# Losing a skyrmion through a straight racetrack edge

## The problem

A model racetrack is straight, runs along $x$ and has length $L$; its ends are joined periodically. One skyrmion sits in it, described by three coordinates: its position $x$ along the track, its position $y$ across the track, and the deviation $r$ of its radius from the equilibrium value. A skyrmion that crosses the saddle at either edge is annihilated and doesn't return.

**Energy.** In the interior, over a strip of width $W$, the energy doesn't depend on $x$ or $y$:

$$U=\tfrac12 k_A r^2 .$$

At each of the two equivalent edges there is a saddle of height $E_b$. With $y$ measured outward from the saddle and $r$ from its saddle value,

$$U=E_b-\tfrac12\kappa y^2+c\,y\,r+\tfrac12 b r^2 .$$

**Dynamics.** With $z=(x,y,r)$, the motion obeys a Thiele equation with thermal noise,

$$\Gamma\dot z=-\nabla U+\xi,\qquad \Gamma=\begin{pmatrix}\eta&-G&0\\ G&\eta&0\\ 0&0&\eta_r\end{pmatrix},$$

where $\langle\xi_i(t)\xi_j(t')\rangle=2k_BT\,\Gamma^{s}_{ij}\,\delta(t-t')$ and $\Gamma^s$ is the symmetric part of $\Gamma$.

| Quantity | Value | Status |
|---|---|---|
| temperatures $T_1$, $T_2$ | 300 K, 350 K | given |
| track length $L$ | 1000 nm | given |
| flat width $W$ | 60 nm | given |
| storage time $t_s$ | 10 s | given |
| translational friction $\eta$ | 6 × 10⁻¹⁵ kg/s | assumed |
| gyrocoupling $G$ | 4 × 10⁻¹⁴ kg/s | assumed |
| radial friction $\eta_r$ | 2 × 10⁻¹⁴ kg/s | assumed |
| radial stiffness in the interior $k_A$ | 0.004 N/m | assumed |
| saddle curvature $\kappa$ | 0.002 N/m | assumed |
| saddle coupling $c$ | 0.001 N/m | assumed |
| radial stiffness at the saddle $b$ | 0.003 N/m | assumed |
| barrier $E_b$ | 0.7 eV | assumed |

All parameters except $T$ are independent of temperature. The premises are a high barrier, $E_b\gg k_BT$, harmonic energies in the nonzero modes, and thermal equilibrium in the interior, whose population is counted in the flat strip.

**Find**

1. the power of $T$ in the rate prefactor;
2. the prefactor, the loss rate and the loss probability during $t_s$ at both temperatures;
3. the activation energy read from the local slope of an Arrhenius plot at $T_1$;
4. the power of $T$ for escape through a notch that fixes the saddle at one value of $x$.

## Step 1: count before calculating

A zero mode is a direction along which the energy stays constant. Let $p_0$ be their number in the initial state and $p_1$ their number at the saddle.

> **Predict.** What are $p_0$ and $p_1$ here? Which of the lengths $L$ and $W$ should survive in the rate?

The interior is flat in $x$ and $y$, so $p_0=2$. At the edge, $y$ has become the unstable direction, while sliding along the straight edge still costs nothing, so $p_1=1$.

The skyrmion can leave at any $x$, which gives the escape flux a factor $L$. The interior population carries a factor $LW$. The ratio leaves $1/W$. The calculation below confirms this and supplies the power of $T$.

## Step 2: how fast does the skyrmion respond?

Invert the friction matrix to obtain the mobility matrix $M=\Gamma^{-1}$:

$$M=\begin{pmatrix}\mu&g&0\\-g&\mu&0\\0&0&\nu\end{pmatrix},\quad \mu=\frac{\eta}{\eta^2+G^2},\quad g=\frac{G}{\eta^2+G^2},\quad \nu=\frac1{\eta_r}.$$

The numbers are $\mu=$ 3.67 × 10¹² s/kg and $\nu=$ 5.00 × 10¹³ s/kg.

The probability density $\rho$ obeys $\partial_t\rho=-\nabla\cdot J$ with

$$J=-M\left(\rho\nabla U+k_BT\,\nabla\rho\right).$$

The noise itself supplies the symmetric part of $M$ in the last term. Adding the antisymmetric part changes neither the divergence of $J$ nor its total flux through a plane: the added current has zero divergence, and its component normal to the plane is a derivative along the plane, which integrates to zero for a density that decays in $r$ and $y$ and is periodic in $x$.

## Step 3: find the steady flow over one saddle

Write the density as equilibrium times a correction,

$$\rho=\zeta\,\frac{e^{-U/k_BT}}{Z_A},$$

where $Z_A$ is the integral of $e^{-U/k_BT}$ over the initial state.

> **Predict.** What values must $\zeta$ approach on the two sides of the saddle?

On the interior side the density is the equilibrium one, so $\zeta\to1$. Beyond the saddle the skyrmion is gone, so $\zeta\to0$.

Substitution gives $J=-k_BT\,M\nabla\zeta\,e^{-U/k_BT}/Z_A$. Setting its divergence to zero gives

$$k_BT\,\nabla\cdot(M\nabla\zeta)-\nabla U\cdot M\nabla\zeta=0 .$$

Nothing in the saddle energy depends on $x$, so try a $\zeta$ that depends on one combination $u=a_y y+a_r r$. In the $(y,r)$ plane let

$$K=\begin{pmatrix}-\kappa&c\\c&b\end{pmatrix},\quad M_2=\begin{pmatrix}\mu&0\\0&\nu\end{pmatrix},\quad a=\begin{pmatrix}a_y\\a_r\end{pmatrix}.$$

The gyrocoupling term $g$ drives a current along $x$, but there is no force along $x$ for it to meet, so it drops out of the equation. It still acts through $\mu$.

The trial function works if $a$ satisfies

$$K M_2\,a=-\lambda a,\qquad \lambda>0 .$$

With $m=a\cdot M_2a=\mu a_y^2+\nu a_r^2$, the equation becomes

$$k_BT\,m\,\zeta''+\lambda u\,\zeta'=0 .$$

Its solution with the required limits, for $a$ oriented so that the interior lies at $u<0$, has

$$\zeta'(u)=-\sqrt{\frac{\lambda}{2\pi k_BT\,m}}\;\exp\!\left(-\frac{\lambda u^2}{2k_BT\,m}\right).$$

### The growth rate

The eigenvalue condition is a quadratic equation. With $\Delta=\kappa b+c^2=|\det K|$,

$$\lambda^2+(b\nu-\kappa\mu)\lambda-\mu\nu\Delta=0 .$$

The constant term is negative, so one root is positive:

$$\lambda=\tfrac12\left[\kappa\mu-b\nu+\sqrt{(b\nu-\kappa\mu)^2+4\mu\nu\Delta}\right].$$

> **Predict.** Does $\lambda$ change when the temperature rises?

It doesn't: it contains stiffnesses and mobilities, all of which are independent of $T$ by premise. This is what temperature-independent dynamics means here.

The data give $\Delta=$ 7.00 × 10⁻⁶ N²/m² and $\lambda=$ 8.49 × 10⁹ s⁻¹.

## Step 4: add up the flux

The flux through the plane $u=0$ is

$$\Phi=\int dx\,dy\,dr\;\delta(u)\,a\cdot J_{(y,r)},$$

where $J_{(y,r)}$ contains the $y$ and $r$ components of $J$. Hence

$$\Phi=\frac{k_BT\,m\,|\zeta'(0)|}{Z_A}\,L\,e^{-E_b/k_BT}\int dy\,dr\;\delta(u)\,e^{-(z_2\cdot Kz_2)/2k_BT},$$

with $z_2=(y,r)$.

> **Predict.** The delta function leaves one coordinate along the line $u=0$. Which power of $T$ does its Gaussian integral give?

Points on the line are $z_2=s\,a_\perp$ with $a_\perp=(-a_r,a_y)$, and the delta function leaves the measure $ds$. The stiffness along the line is

$$q=a_\perp\cdot K a_\perp=\det K\;\left(a\cdot K^{-1}a\right).$$

The eigenvalue condition gives $K^{-1}a=-M_2a/\lambda$, so $a\cdot K^{-1}a=-m/\lambda$. Since $\det K=-\Delta$,

$$q=\frac{\Delta m}{\lambda}>0,\qquad \int ds\,e^{-qs^2/2k_BT}=\sqrt{\frac{2\pi k_BT\,\lambda}{\Delta m}} .$$

The power is $T^{1/2}$. Now multiply the factors. The arbitrary length of $a$, contained in $m$, cancels:

$$\Phi=\frac{L}{Z_A}\,\frac{k_BT\,\lambda}{\sqrt{\Delta}}\,e^{-E_b/k_BT}.$$

## Step 5: divide by the population

In the interior, $x$ and $y$ contribute their full ranges and $r$ contributes a Gaussian integral:

$$Z_A=LW\sqrt{\frac{2\pi k_BT}{k_A}} .$$

At $T_1$ this is 1.53 × 10⁵ nm³.

> **Predict.** The saddle supplies $T^1$ and the population $T^{1/2}$. What remains?

The two edges are equivalent, so the total rate is $k=2\Phi$:

$$\boxed{\,k=k_0\,e^{-E_b/k_BT},\qquad k_0=\frac{\lambda}{W}\sqrt{\frac{2k_A\,k_BT}{\pi\Delta}}\,}$$

The prefactor grows as $T^{1/2}$. The length $L$ has cancelled, as the count in Step 1 suggested.

**Unit check.** The quantity $k_Ak_BT/\Delta$ has units $(\mathrm{N/m})(\mathrm{N\,m})/(\mathrm{N^2/m^2})=\mathrm{m^2}$. Its square root is a length, which $W$ divides out. What remains is the unit of $\lambda$, s⁻¹.

## Step 6: see the general rule

Repeat the count for $N$ coordinates, with one unstable direction at the saddle and zero-mode volumes that don't depend on $T$.

- **Flow factor:** $k_BT\,m\,|\zeta'(0)|$ is proportional to $T^{1/2}$.
- **Saddle plane:** of the $N-1$ directions within $u=0$, $p_1$ are zero modes. The remaining $N-1-p_1$ Gaussian integrals give $T^{(N-1-p_1)/2}$.
- **Initial state:** $N-p_0$ Gaussian integrals give $T^{(N-p_0)/2}$.

Dividing the first two factors by the third yields

$$k_0\propto T^{\,[1+(N-1-p_1)-(N-p_0)]/2}=T^{(p_0-p_1)/2}.$$

The number of coordinates $N$ cancels. Adding further stable internal modes, each harmonic both in the interior and at the saddle, therefore leaves the exponent unchanged.

For the straight edge, $(p_0-p_1)/2=(2-1)/2=1/2$, in agreement with the boxed formula.

## Step 7: put in the numbers

At $T_1=$ 300 K the length in the prefactor is

$$\ell=\sqrt{\frac{2k_Ak_BT_1}{\pi\Delta}},$$

which equals 1.23 nm. Dividing by $W=$ 60 nm and multiplying by $\lambda=$ 8.49 × 10⁹ s⁻¹ gives $k_0=$ 1.74 × 10⁸ s⁻¹.

> **Predict.** When $T$ rises from $T_1$ to $T_2$, which changes the rate by the larger factor: the prefactor or the exponential?

The prefactor changes by $\sqrt{T_2/T_1}=$ 1.08. The exponential changes by

$$\exp\!\left[\frac{E_b}{k_B}\left(\frac1{T_1}-\frac1{T_2}\right)\right],$$

which is 47.9. The exponential has the larger effect.

The exponential outgrows the prefactor at every temperature above $T_1$: the plot shows both as $T$ rises to 350 K, each divided by its value at $T_1=$ 300 K, with $E_b=$ 0.7 eV held fixed. On the logarithmic scale the exponential climbs steeply, while the prefactor stays nearly flat.

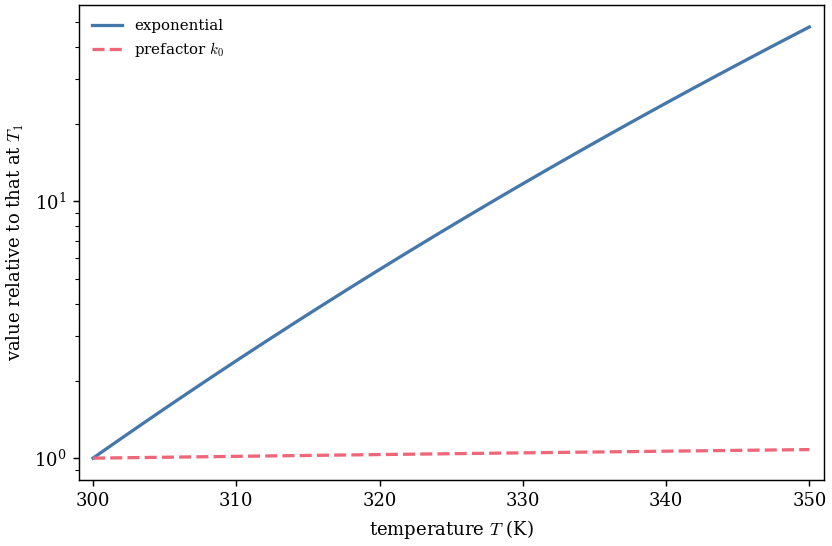

With a constant total rate $k$, the survival probability $S$ obeys $\dot S=-kS$. The loss probability during $t_s$ is therefore $P=1-e^{-kt_s}$, and the mean lifetime is $1/k$.

| | $T_1=$ 300 K | $T_2=$ 350 K |
|---|---|---|
| $k_0$ in s⁻¹ | 1.74 × 10⁸ | 1.88 × 10⁸ |
| $k$ in s⁻¹ | 3.02 × 10⁻⁴ | 0.0156 |
| $1/k$ in s | 3310 | 64.0 |
| $P$ during 10 s | 0.00302 | 0.145 |

These values belong to the model with its assumed parameters.

**Is the interior in equilibrium?** Across a flat strip with reflecting walls, the slowest density mode is $\cos(\pi y/W)$, with $y$ measured from one wall. It relaxes at the rate $\pi^2\mu k_BT/W^2$, which is 4.16 × 10⁷ s⁻¹ at $T_1$ and 4.86 × 10⁷ s⁻¹ at $T_2$. At both temperatures the loss rate is less than a millionth of this, so diffusion restores the density across the strip long before a typical escape.

## Step 8: read the Arrhenius slope

> **Predict.** Will the slope of $\ln k$ against $1/(k_BT)$ give a barrier above or below $E_b$?

Set $\beta=1/(k_BT)$. The boxed formula becomes

$$\ln k=\text{constant}-\tfrac12\ln\beta-\beta E_b ,$$

so the apparent activation energy is

$$E_{\rm app}=-\frac{d\ln k}{d\beta}=E_b+\tfrac12k_BT .$$

It lies above $E_b$, because the growing prefactor adds to the slope. At $T_1$ the shift is 12.9 meV, and $E_{\rm app}=$ 0.7129 eV.

## Step 9: remove the last translation

Now let a notch in the edge fix the saddle at one $x$, with a positive stiffness along $x$. Consider the flux through this saddle alone.

> **Predict.** Which count changes, and what is the new exponent?

The interior still has $p_0=2$, but sliding along the edge now costs energy, so $p_1=0$. The prefactor grows as

$$T^{(2-0)/2}=T .$$

Between $T_1$ and $T_2$ it changes by $T_2/T_1=$ 1.17, compared with 1.08 for the straight edge. The factor $L$ in the flux has been replaced by a Gaussian width proportional to $T^{1/2}$, while the population keeps its factor $LW$. The notch prefactor therefore falls as $1/(LW)$.

## Answers

1. Straight edge: $k_0\propto T^{1/2}$, because two translations are free in the interior and one remains free at the saddle.
2. At 300 K, $k_0=$ 1.74 × 10⁸ s⁻¹, $k=$ 3.02 × 10⁻⁴ s⁻¹ and $P=$ 0.00302. At 350 K, $k_0=$ 1.88 × 10⁸ s⁻¹, $k=$ 0.0156 s⁻¹ and $P=$ 0.145.
3. The apparent activation energy at $T_1$ is $E_b+\tfrac12k_BT_1=$ 0.7129 eV.
4. Notch: $k_0\propto T$, because both translations are lost at the saddle.